\section*{Probability of a nucleus-free mask: limits and scaling}

\subsection*{Model}

In selective epitaxy of Si, Ge or SiGe, the layer is to grow in the openings of a dielectric mask while the mask itself stays free of nuclei. We call a mask region of area $A$ \emph{clean} at time $t$ if no nucleus has formed on it up to that time, and we write $P(t)$ for the probability of this event. All results on this page rest on four premises.

\begin{enumerate}
\item The mask is clean when deposition starts at $t=0$, and the conditions are constant from then on. A nucleus counts from the moment it forms, whatever its size, and is never removed.
\item Intrinsic nuclei form as a Poisson process with a constant rate $J$ per unit area.
\item The number $n$ of defect sites in the region is fixed before deposition and is Poisson distributed with mean $AN_d$, where $N_d$ is the site density.
\item Each site activates once, after an exponentially distributed waiting time with rate $k$, and thereby produces one nucleus. The sites are independent of each other and of the intrinsic process.
\end{enumerate}

Probabilities refer to an ensemble of dies, each with mask area $A$ and its own value of $n$. The parameters $A$, $J$, $N_d$ and $k$ are positive unless a limit is stated.

A die with $n$ sites stays clean if no intrinsic nucleus forms, which has probability $e^{-AJt}$, and if every site stays inactive, which has probability $e^{-kt}$ per site. By independence,
\begin{equation}\label{eq:cond}
P(t\mid n)=e^{-(AJ+nk)t}.
\end{equation}
Averaging over the Poisson distribution of $n$ gives an exponential series,
\begin{equation}\label{eq:sum}
P(t)=e^{-AJt}\,e^{-AN_d}\sum_{n=0}^{\infty}\frac{\left(AN_de^{-kt}\right)^n}{n!},
\end{equation}
whose sum is
\begin{equation}\label{eq:P}
P(t)=e^{-\Lambda},\qquad \Lambda=A\left[Jt+N_d\left(1-e^{-kt}\right)\right].
\end{equation}
The two terms of $\Lambda$ are the mean numbers of intrinsic and defect nuclei per die. An error $\Delta\Lambda$ multiplies $P$ by $e^{-\Delta\Lambda}$, so a small \emph{relative} error in $P$ requires a small \emph{absolute} error in $\Lambda$.

The rate at which still clean dies acquire their first nucleus is the hazard rate
\begin{equation}\label{eq:h}
h=-\frac{d\ln P}{dt}=AJ+kAN_de^{-kt}.
\end{equation}
Dividing each term of \eqref{eq:sum} by the total shows that the site count among clean dies is Poisson distributed with mean $AN_de^{-kt}$. An individual clean die keeps the constant rate $AJ+nk$ of \eqref{eq:cond}. The fall of $h$ therefore comes from selection: dies with many sites leave the clean population first.

\subsection*{Dimensional analysis}

The five quantities $A$, $t$, $J$, $N_d$ and $k$ involve two independent dimensions, area and time. The density $N_d$ is an inverse area, $k$ is an inverse time, and $J$ has the dimension of their product. By the Buckingham theorem, $P$ depends on three dimensionless groups, which we take as
\begin{equation}\label{eq:groups}
\tau=kt,\qquad M=AN_d,\qquad \varepsilon=\frac{J}{kN_d}.
\end{equation}
Here $\tau$ is the time in units of the mean activation time, $M$ is the mean number of sites per die, and $\varepsilon$ is the ratio of the intrinsic rate to the initial defect rate. We also use $\nu=M\varepsilon=AJ/k$, the mean number of intrinsic nuclei formed in one activation time. Equation \eqref{eq:P} becomes
\begin{equation}\label{eq:f}
\Lambda=Mf(\tau),\qquad f(\tau)=\varepsilon\tau+1-e^{-\tau}.
\end{equation}
Since $f(0)=0$, $f'=\varepsilon+e^{-\tau}>0$ and $f''<0$, the function $f$ is increasing and concave, and it grows without bound.

For any $b>0$, the groups are unchanged by either of the substitutions
\begin{equation}\label{eq:inv}
(A,J,N_d)\to(bA,\,J/b,\,N_d/b),\qquad (t,J,k)\to(t/b,\,bJ,\,bk).
\end{equation}
The factorisation in \eqref{eq:f} adds a further rule: curves of $-(\ln P)/M$ against $\tau$ coincide for all masks that share the same $\varepsilon$.

\subsection*{Short and long times}

\paragraph{Short times.} For $\tau\ll1$ we have $f=(1+\varepsilon)\tau-\tau^2/2+O(\tau^3)$. The linear term defines the short-time form
\begin{equation}\label{eq:P0}
P_0=e^{-M(1+\varepsilon)\tau}=e^{-A(J+kN_d)t},
\end{equation}
in which the two mechanisms act through one combined rate. The correction and its bound, from Taylor's theorem with remainder, are
\begin{equation}\label{eq:short}
\ln\frac{P}{P_0}=M\left(\tau-1+e^{-\tau}\right)=\frac{M\tau^2}{2}+O(M\tau^3),\qquad 0<\ln\frac{P}{P_0}<\frac{M\tau^2}{2}
\end{equation}
for $\tau>0$. Two scales follow:
\begin{equation}
\tau_1=\frac{1}{M(1+\varepsilon)},\qquad \tau_2=\sqrt{\frac{2}{M}}.
\end{equation}
At $\tau_1$ the form $P_0$ has fallen to $1/e$, and at $\tau_2$ the bound in \eqref{eq:short} reaches one. At $\tau_1$ that bound is below $1/(2M)$, so for $M\gg1$ the first factor of $e$ in the decay is described by $P_0$. For integer $M$, $P_0$ equals $P(t\mid M)$. Scatter in the site count thus raises the clean probability above that of a die carrying the mean number of sites.

\paragraph{Long times.} The $n=0$ term of \eqref{eq:sum} is $P_\infty=e^{-M-\nu\tau}$, the probability that a die has no sites and no intrinsic nucleus. In terms of it,
\begin{equation}\label{eq:long}
P=P_\infty\exp\left(Me^{-\tau}\right)=P_\infty\left[1+Me^{-\tau}+O\left(M^2e^{-2\tau}\right)\right].
\end{equation}
The ratio $P_\infty/P$ is the share of clean dies that have no sites. For $M>1$ it passes through $1/e$ at
\begin{equation}
\tau_3=\ln M.
\end{equation}
The mean defect count saturates on the scale $\tau=1$, but $P$ approaches $P_\infty$ on the scale $\tau_3$, which is later if $M>e$.

At $J=0$ the probability tends to the floor $e^{-M}$, whereas for $J>0$ it tends to zero. The limits $J\to0$ and $t\to\infty$ therefore do not commute. From \eqref{eq:long}, $\ln(Pe^M)=Me^{-\tau}-\nu\tau$. For $M>1$ both terms are small when $\tau$ exceeds $\tau_3$ by several units and is still far below $1/\nu$. A plateau at $e^{-M}$ thus appears when $\nu(1+\ln M)\ll1$.

\subsection*{Crossovers between the two mechanisms}

The two contributions to the hazard rate \eqref{eq:h} are equal when $e^{-\tau}=\varepsilon$. For $\varepsilon<1$ this defines the rate crossover
\begin{equation}\label{eq:taur}
\tau_r=\ln(1/\varepsilon),
\end{equation}
after which the next nucleus is more likely to be intrinsic. The accumulated mean counts are equal when
\begin{equation}\label{eq:g}
\varepsilon=g(\tau),\qquad g(\tau)=\frac{1-e^{-\tau}}{\tau}=\int_0^1e^{-\tau u}\,du .
\end{equation}
The integral shows that $g$ falls monotonically from one to zero. There is consequently one positive root $\tau_c$ for $\varepsilon<1$ and none for $\varepsilon\ge1$, where intrinsic nucleation leads in both rate and count at every $t>0$. The integral also gives $g(\tau)>e^{-\tau}$, so that $\tau_c>\tau_r$.

We write $W(z)$ for the principal branch of the Lambert function, the solution $w\ge-1$ of $we^w=z$, with $W(z)=z-z^2+O(z^3)$. Putting $w=\tau-1/\varepsilon$ in \eqref{eq:g} gives $we^w=-e^{-1/\varepsilon}/\varepsilon$. The solution $w=-1/\varepsilon$ lies on the other real branch and corresponds to $\tau=0$. The count crossover is therefore
\begin{equation}\label{eq:tauc}
\tau_c=\frac1\varepsilon+W\!\left(-\frac{e^{-1/\varepsilon}}{\varepsilon}\right).
\end{equation}
For small $\varepsilon$ we expand $W$. For small $\delta=1-\varepsilon$ we invert $\delta=\tau/2-\tau^2/6+O(\tau^3)$, the series of \eqref{eq:g}. The results are
\begin{equation}
\tau_c\simeq\frac{1-e^{-1/\varepsilon}}{\varepsilon}\quad(\varepsilon\ll1),\qquad \tau_c\simeq2\delta+\frac43\delta^2\quad(\delta\ll1).
\end{equation}
To leading order in small $\varepsilon$ the count crossover occurs at $t=N_d/J$, independent of $k$.

\subsection*{Each parameter at fixed time}

In the first three paragraphs of this section, one parameter varies while $t$ and the other parameters are held fixed.

\paragraph{Area.} Equation \eqref{eq:P} can be written $P=e^{-A/A_1}$, with $1/A_1=Jt+N_d(1-e^{-kt})$. For $A\ll A_1$,
\begin{equation}
1-P=\frac{A}{A_1}\left[1-\frac{A}{2A_1}+O\left(\frac{A^2}{A_1^2}\right)\right],
\end{equation}
so the failure probability is proportional to the area at leading order. Beyond the crossover $A_1$ the decay is exponential, and multiplying the area by $b$ replaces $P$ by $P^b$ in every regime.

\paragraph{Intrinsic rate and site density.} When one mechanism produces few nuclei, we expand its factor in $P$:
\begin{equation}
\begin{aligned}
P&\simeq e^{-M(1-e^{-\tau})}\,(1-AJt), && AJt\ll1,\\
P&\simeq e^{-AJt}\left[1-M(1-e^{-\tau})\right], && M(1-e^{-\tau})\ll1.
\end{aligned}
\end{equation}
For large $J$ or large $N_d$ we factor the dominant term out of $\Lambda$:
\begin{equation}
\Lambda=AJt\left[1+\frac{g(\tau)}{\varepsilon}\right]=M(1-e^{-\tau})\left[1+\frac{\varepsilon}{g(\tau)}\right].
\end{equation}
Both forms are identities, so the second term in each bracket is the whole relative correction. The regimes meet at $J=kN_d\,g(\tau)$. A mechanism with a small share of $\Lambda$ still lowers $P$ by more than a factor $e$ if its own mean count exceeds one.

\paragraph{Activation rate.} For slow activation, $(M+1)\tau\ll1$, expansion of the defect factor gives
\begin{equation}
P=e^{-AJt}\left[1-M\tau+\frac{M(M+1)}{2}\tau^2+O(\tau^3)\right].
\end{equation}
For fast activation, \eqref{eq:long} applies, and $P_\infty=e^{-M-AJt}$ does not contain $k$. Since $P$ decreases monotonically with $k$, it lies between $e^{-AJt}$ and $e^{-M-AJt}$, and no change of $k$ can alter it by more than a factor $e^M$. For $M>1$ the defect factor passes through $1/e$ at $kt=-\ln(1-1/M)$, which approaches $1/M$ for large $M$.

\paragraph{Many slow sites.} Let $N_d\to\infty$ and $k\to0$ with $J_d=kN_d$ fixed. Then
\begin{equation}
\Lambda=A(J+J_d)t-\frac{AJ_d^2t^2}{2N_d}+O(N_d^{-2}).
\end{equation}
In this limit the sites act as an addition $J_d$ to the intrinsic rate. The initial slope of $\ln P$ fixes the sum $J+J_d$, and the information that separates the mechanisms lies in the higher orders in $t$.

\subsection*{The clean window}

Choose a target probability $P_*$ between zero and one, and put $L=-\ln P_*$. The \emph{clean window} $t_*=\tau_*/k$ is the longest deposition time for which $P\ge P_*$. It solves
\begin{equation}\label{eq:target}
f(\tau_*)=\lambda,\qquad \lambda=\frac{L}{M},
\end{equation}
where $\lambda$ is the permitted mean number of nuclei divided by the mean number of sites. The root is unique because $f$ increases. Substituting $\tau_*=(\lambda-1)/\varepsilon+w$ gives $we^w=z$, and hence
\begin{equation}\label{eq:window}
\tau_*=\frac{\lambda-1}{\varepsilon}+W(z),\qquad z=\frac{1}{\varepsilon}\,e^{(1-\lambda)/\varepsilon}.
\end{equation}

\paragraph{Large die or strict target.} For $\lambda\ll1$, inverting the short-time series of $f$ gives
\begin{equation}\label{eq:smalllam}
\tau_*=\frac{\lambda}{1+\varepsilon}+\frac{\lambda^2}{2(1+\varepsilon)^3}+O(\lambda^3).
\end{equation}
The leading term is $t_*=L/[A(J+kN_d)]$, which is inversely proportional to the area.

\paragraph{Defect-limited window.} For $\lambda<1$ and $\varepsilon=0$, the root of \eqref{eq:target} is $\tau_0=-\ln(1-\lambda)$. A small $\varepsilon$ shifts it by $\Delta\tau$, with $\varepsilon\tau_0+(1-\lambda)\Delta\tau=0$ to first order. Thus
\begin{equation}\label{eq:deflim}
\tau_*=\tau_0\left[1-\frac{\varepsilon}{1-\lambda}+O(\varepsilon^2)\right].
\end{equation}
The linearisation requires both $\varepsilon$ and $\varepsilon\tau_0$ to be small compared with $1-\lambda$.

\paragraph{Intrinsically limited window.} For $\lambda>1$ the sites alone cannot use up the allowance $L$, since their mean count of nuclei stays below $M<L$. When $z\ll1$, the expansion of $W$ gives
\begin{equation}\label{eq:intlim}
\tau_*=\frac{\lambda-1}{\varepsilon}+\frac{e^{-(\lambda-1)/\varepsilon}}{\varepsilon}+O(z^2).
\end{equation}
If also $(\lambda-1)/\varepsilon\gg1$, nearly all sites have activated by $t_*$ and the first term dominates, so that $t_*\simeq(L-AN_d)/(AJ)$: the sites use up $AN_d$ of the allowance $L$, and intrinsic nucleation uses up the remainder.

\paragraph{Critical area.} As $\varepsilon\to0$, the window $\tau_*$ stays finite for $\lambda<1$ and grows as $1/\varepsilon$ for $\lambda>1$. The boundary $\lambda=1$ defines the critical area
\begin{equation}\label{eq:Ac}
A_c=\frac{L}{N_d},\qquad \tau_*(A_c)=W(1/\varepsilon).
\end{equation}
There $\tau_*=\ln(1/\varepsilon)-\ln\tau_*$, and one iteration gives $\tau_*\simeq\ln(1/\varepsilon)-\ln\ln(1/\varepsilon)$ for small $\varepsilon$. The expansion parameter $\varepsilon\tau_0/(1-\lambda)$ of \eqref{eq:deflim} reaches one at $1-\lambda=\varepsilon W(1/\varepsilon)$. The parameter $z$ of \eqref{eq:intlim} reaches one at $\lambda-1=\varepsilon\ln(1/\varepsilon)$. The crossover therefore has a width of order $\varepsilon\ln(1/\varepsilon)$ in $\lambda$.

\paragraph{Local scaling exponents.} For each parameter $x$ among $A$, $J$, $N_d$ and $k$, define $s_x=\partial\ln t_*/\partial\ln x$ with the other three and $P_*$ fixed. Differentiating $\Lambda=L$ gives $s_x=-x\,(\partial\Lambda/\partial x)/(ht_*)$. With $f'=\varepsilon+e^{-\tau_*}$,
\begin{equation}\label{eq:sens}
s_A=-\frac{\lambda}{\tau_*f'},\quad s_J=-\frac{\varepsilon}{f'},\quad s_{N_d}=-\frac{1-e^{-\tau_*}}{\tau_*f'},\quad s_k=-\frac{e^{-\tau_*}}{f'}.
\end{equation}
These obey $s_A=s_J+s_{N_d}$ and $s_J+s_k=-1$, the differential forms of the two invariances \eqref{eq:inv}. Concavity gives $f>\tau f'$, so $s_A<-1$: the window shrinks faster than $1/A$, and $s_A$ approaches $-1$ for both $\lambda\to0$ and $\lambda\to\infty$. A small fractional reduction of $k$ gains more time than the same reduction of $J$ if $\tau_*<\tau_r$, and less if $\tau_*>\tau_r$.

\subsection*{Mean time to the first nucleus}

The time $T$ of the first nucleus exceeds $t$ with probability $P(t)$, so its mean is $\langle T\rangle=\int_0^\infty P\,dt$. Integrating the positive series \eqref{eq:sum} term by term gives
\begin{equation}\label{eq:mean}
k\langle T\rangle=e^{-M}\sum_{n=0}^\infty\frac{M^n}{n!\,(n+\nu)}.
\end{equation}
For small $M$ at fixed $\nu$ we keep the terms $n=0$ and $n=1$. For large $\nu$ at fixed $M$ we expand $1/(n+\nu)$ and use $\langle n\rangle=M$. The two limits are
\begin{equation}
k\langle T\rangle=\frac1\nu-\frac{M}{\nu(1+\nu)}+O(M^2),\qquad k\langle T\rangle=\frac1\nu-\frac{M}{\nu^2}+O(\nu^{-3}).
\end{equation}

For large $M$ at fixed $\varepsilon$, we take $\lambda=f(\tau)$ as the integration variable, so that $k\langle T\rangle=\int_0^\infty e^{-M\lambda}(d\tau_*/d\lambda)\,d\lambda$. The derivative is smooth and bounded by $1/\varepsilon$, so Watson's lemma allows us to insert \eqref{eq:smalllam} and integrate term by term:
\begin{equation}\label{eq:meanM}
k\langle T\rangle=\frac{1}{M(1+\varepsilon)}+\frac{1}{M^2(1+\varepsilon)^3}+O(M^{-3}).
\end{equation}

For small $\nu$ at fixed $M$, we separate the site-free dies from the rest of \eqref{eq:mean}:
\begin{equation}\label{eq:meannu}
k\langle T\rangle=\frac{e^{-M}}{\nu}+S+O(\nu),\qquad S=e^{-M}\sum_{n=1}^\infty\frac{M^n}{n\,n!}.
\end{equation}
Below the crossover $\nu_\times=e^{-M}/S$, the site-free dies supply more than half of the mean, although they make up the fraction $e^{-M}$ of the ensemble. As $J\to0$ the mean diverges, while the window for $\lambda<1$ tends to the finite value $\tau_0/k$.

\subsection*{Numbers for an oxide-covered die}

Take a die with an oxide area of $A=1$~cm$^2$ and a site density of $N_d=10$~cm$^{-2}$. For the kinetics we assume the model values $J=0.0002$~cm$^{-2}$\,s$^{-1}$ and $k=0.001$~s$^{-1}$. The times and probabilities that depend on these two rates are results for this model oxide. The groups are $M=10$, $\varepsilon=0.020$ and $\nu=0.20$. The fraction of dies without sites, which is independent of the assumed rates, is $e^{-M}=4.54 \times 10^{-5}$.

The time scales fall in the following order.

\begin{center}
\begin{tabular}{lccc}
\hline
Scale & $t$ (s) & $P$ & $P_\infty/P$\\
\hline
Initial decay, $\tau_1$ & $98.0$ & $0.385$ & $1.16 \times 10^{-4}$\\
Departure from $P_0$, $\tau_2$ & $447$ & $0.0248$ & $0.00167$\\
Site saturation, $\tau=1$ & $1000$ & $0.00147$ & $0.0253$\\
Approach to $P_\infty$, $\tau_3$ & $2300$ & $7.79 \times 10^{-5}$ & $0.368$\\
Rate crossover, $\tau_r$ & $3910$ & $2.54 \times 10^{-5}$ & $0.819$\\
Count crossover, $\tau_c$ & $50000$ & $2.06 \times 10^{-9}$ & $1$\\
\hline
\end{tabular}
\end{center}

The ratio $P/P_0$ is $1.05$ at $\tau_1$ and $2.38$ at $\tau_2$, so the short-time form is too low by more than a factor of two before the sites saturate. The combination $\nu(1+\ln M)=0.66$ exceeds $1/2$, and the plateau condition is not met.

The mean time to the first nucleus from \eqref{eq:mean} is $110$~s, against $107$~s from the two terms of \eqref{eq:meanM}. Site-free dies contribute $0.21$\,\% of it. The crossover $\nu_\times$ would be reached at $J=4.02 \times 10^{-7}$~cm$^{-2}$\,s$^{-1}$.

For a target $P_*=0.9$ we have $L=0.105$ and $\lambda=0.0105$. Equation \eqref{eq:window} gives $t_*=10.38$~s. The first term of \eqref{eq:smalllam} gives $10.33$~s, and the second adds $0.052$~s. The critical area is $A_c=0.0105$~cm$^2$, and the die is $94.9$ times as large. At the same target, \eqref{eq:window} and \eqref{eq:sens} give the following values for the die and for smaller regions of it; the middle row is $A_c$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$A$ (cm$^2$) & $\lambda$ & $t_*$ (s) & $s_A$ & $s_J$\\
\hline
$1$ & $0.0105$ & $10.4$ & $-1.01$ & $-0.020$\\
$0.02$ & $0.527$ & $718$ & $-1.44$ & $-0.039$\\
$0.0105$ & $1$ & $2860$ & $-4.53$ & $-0.259$\\
$0.005$ & $2.11$ & $5.54 \times 10^{4}$ & $-1.90$ & $-1.000$\\
$0.001$ & $10.5$ & $4.77 \times 10^{5}$ & $-1.10$ & $-1.000$\\
\hline
\end{tabular}
\end{center}

Among these rows the dependence on area is steepest at $A_c$. From the second row to the fourth the area falls by a factor of $4.0$ and the window grows by a factor of $77$. For the whole die, $s_k=-0.980$ and $s_{N_d}=-0.985$, so its window responds more than ten times as strongly to either defect parameter as to $J$.

The area $A$ varies continuously in the plot, which shows the window \eqref{eq:window} at $P_*=0.9$, $N_d=10$~cm$^{-2}$ and $k=0.001$~s$^{-1}$, for the model rate $J=0.0002$~cm$^{-2}$\,s$^{-1}$ and for rates ten times smaller and larger. Well above $A_c$ the window depends only weakly on $J$ and follows the $1/A$ law of the first term of \eqref{eq:smalllam}, drawn for the model rate, whereas well below $A_c$ it is inversely proportional to $J$. The step that joins the two regimes near $A_c$ becomes higher and steeper as $J$ falls.

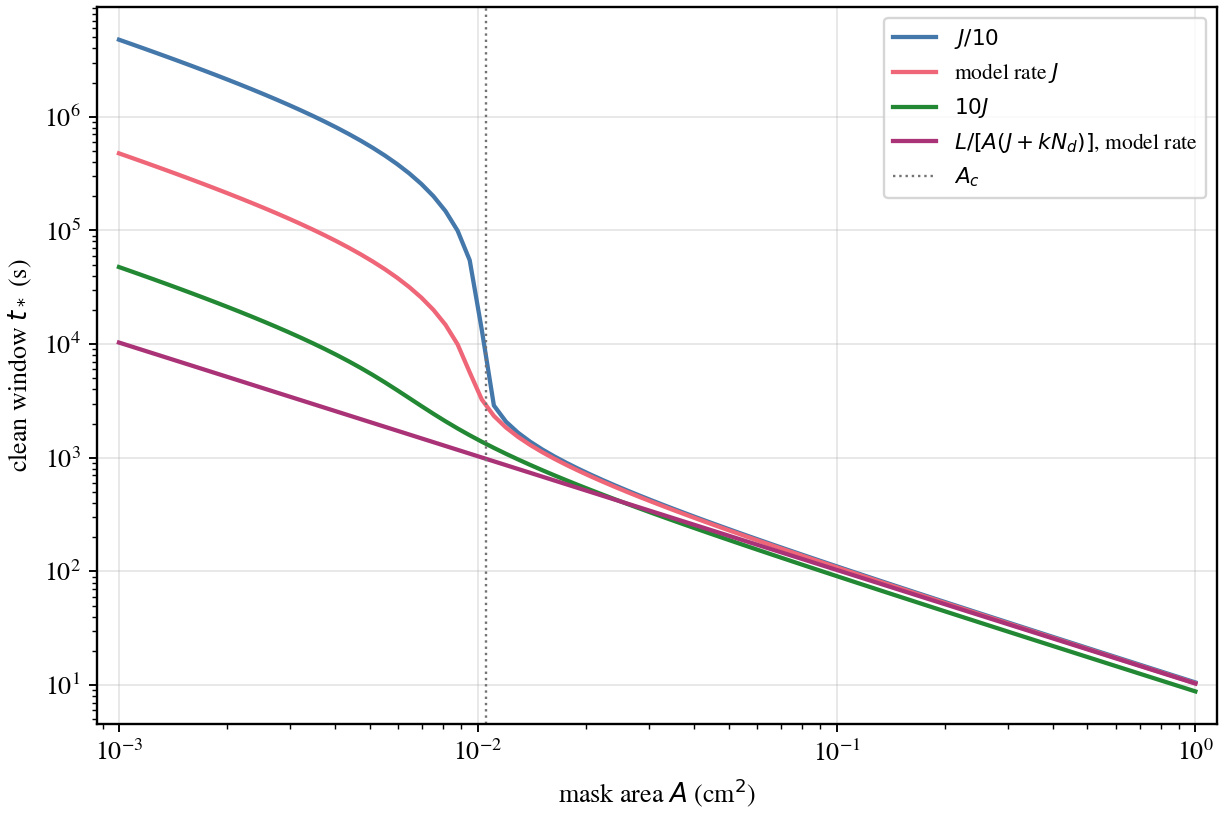

Finally, solving $\Lambda\le L$ for the site density at a prescribed deposition time $t_g$ gives
\begin{equation}
N_d\le\frac{L/A-Jt_g}{1-e^{-kt_g}}.
\end{equation}
A positive density can satisfy this condition if $t_g<L/(AJ)$, which is $527$~s for the die. For $t_g=300$~s the die as specified stays clean with probability $0.0705$, and meeting the target at the same $J$ and $k$ requires a site density of at most $0.175$~cm$^{-2}$.